Dear colleague,

The electronic permittivity of a low-permittivity film is bounded from above by two quantities, its total electron density and its absorption threshold. Two kinds of spring are enough to show how the bound works and when it is reached.

CONVENTIONS

I use SI units and fields varying as exp(−iωt). The electronic permittivity k is the static relative permittivity with the nuclei clamped, so vibrations enter neither k nor the threshold E_g. The permittivity at frequency ω is ε(ω) = ε₁ + iε₂, and k = ε(0).

THE MODEL

Take a model fluoropolymer film of CF₂ units, with an assumed density of N = 2.6 × 10²² units per cm³. Each unit has Z = 6 + 2·9 = 24 electrons. Every electron is tied to its own site by a spring and driven by the macroscopic field E:

  ẍ + γẋ + ω_j² x = −eE/m.

The friction γ will go to zero at the end. In each unit, n₁ electrons have the soft frequency ω₁, and the other Z − n₁ have the stiff frequency ω₂ > ω₁. For γ = 0 the mean position of a quantum electron obeys this same equation, because the force is linear in x.

Solving for x and adding up the dipoles −ex gives

  ε(ω) = 1 + ω_p² [ f/(ω₁² − ω² − iγω) + (1 − f)/(ω₂² − ω² − iγω) ],

  ω_p² = NZe²/(ε₀m),  f = n₁/Z,  0 < f ≤ 1.

Setting ω = 0 gives the closed form

  k − 1 = ω_p² [ f/ω₁² + (1 − f)/ω₂² ].

As γ → 0, ε₂ vanishes at every positive frequency except ω₁ and, if f < 1, ω₂. The threshold is therefore E_g = ħω₁. Write B = (ħω_p/E_g)². Subtraction then gives

  B − (k − 1) = ω_p² (1 − f)(1/ω₁² − 1/ω₂²) ≥ 0.

So k − 1 ≤ B, with equality when f = 1, that is, when every electron absorbs at the threshold.

THE GENERAL STATEMENT

Consider an isotropic, nonmagnetic insulator in its ground state, with linear and causal response. Its electrons are nonrelativistic and move in potentials that do not depend on momentum. Two relations hold, with integrals over ω from 0 to ∞:

  Kramers–Kronig:  k − 1 = (2/π) ∫ ε₂/ω dω
  f-sum rule:  (2/π) ∫ ω ε₂ dω = ω_p²

Here ω_p contains the mean density of all electrons. Since ε₂ ≥ 0, and ε₂ = 0 below E_g/ħ, we may write 1/ω = ω/ω² and replace 1/ω² by its largest value, (ħ/E_g)². This gives

  k − 1 ≤ (ħω_p/E_g)².

The model obeys both relations explicitly. For a single spring, with L = Im[1/(ω_j² − ω² − iγω)], the integrals are

  ∫ ωL dω = π/2,  ∫ L/ω dω = π/(2ω_j²),

for any γ > 0. Weighting them by f and 1 − f returns ω_p² from the first and the closed form for k − 1 from the second. Neither result depends on γ, so both survive the limit γ → 0.

NUMBERS

I assume a threshold ħω₁ = 7.5 eV, a stiff energy ħω₂ = 40 eV and n₁ = 1 soft electron per unit. These inputs define the model, and the results below belong to it.

  Plasma energy ħω_p: 29.3 eV
  Bound B on k − 1: 15.3
  Soft part of k − 1: 0.637
  Stiff part of k − 1: 0.515
  Model k − 1: 1.15
  Model k: 2.15
  Largest k allowed by the bound: 16.3

The ratio of the model value to the bound is

  (k − 1)/B = f + (1 − f)(ω₁/ω₂)² = 0.0754.

This is the average of (E_g/ħω)² over the electrons, each counted at its own absorption frequency. The bound lies far above the model value because most electrons absorb well above the threshold. If all 24 were soft, k − 1 would rise to B.

WHICH ELECTRONS TO COUNT

Suppose you put only the soft electrons into ω_p and kept the same threshold. The supposed bound would be fB = 0.637, which is below the model's actual k − 1 = 1.15. The stiff electrons also polarize, so leaving them out breaks the inequality. The total density is what makes it safe.

The soft electrons still matter most here: one electron in 24 supplies more than half of k − 1.

WHAT THIS MEANS FOR A FILM

At fixed spring frequencies, both k − 1 and B are proportional to N. Removing a fraction p of the units, with the remaining springs unchanged, multiplies both by 1 − p. Raising ω₁ alone, while it stays below ω₂, lowers B as 1/ω₁² but lowers only the soft part of k − 1.

Raising ω₁ alone up to ω₂ gives the curves plotted here for B, the model k − 1 and its soft part fB, with N = 2.6 × 10²² units per cm³, Z = 24, n₁ = 1 and ħω₂ = 40 eV held fixed. On the logarithmic axes B and fB fall as parallel straight lines, while k − 1 levels off towards its stiff part and meets B only at ω₁ = ω₂. The soft part stays below k − 1 throughout, so counting only the soft electrons fails as a bound at every threshold shown.

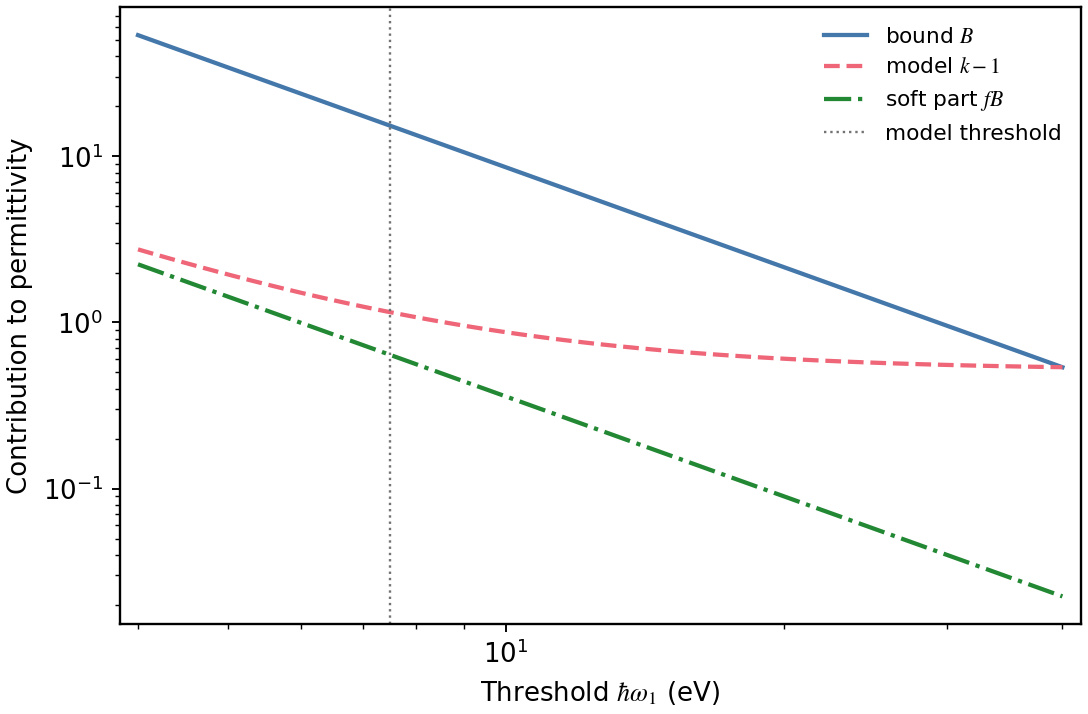

You can also read the result backwards. From k and the total electron density, form the energy ħω_p/√(k − 1). The bound says that E_g cannot exceed it. In this model that ceiling is 27.3 eV, against the threshold of 7.5 eV.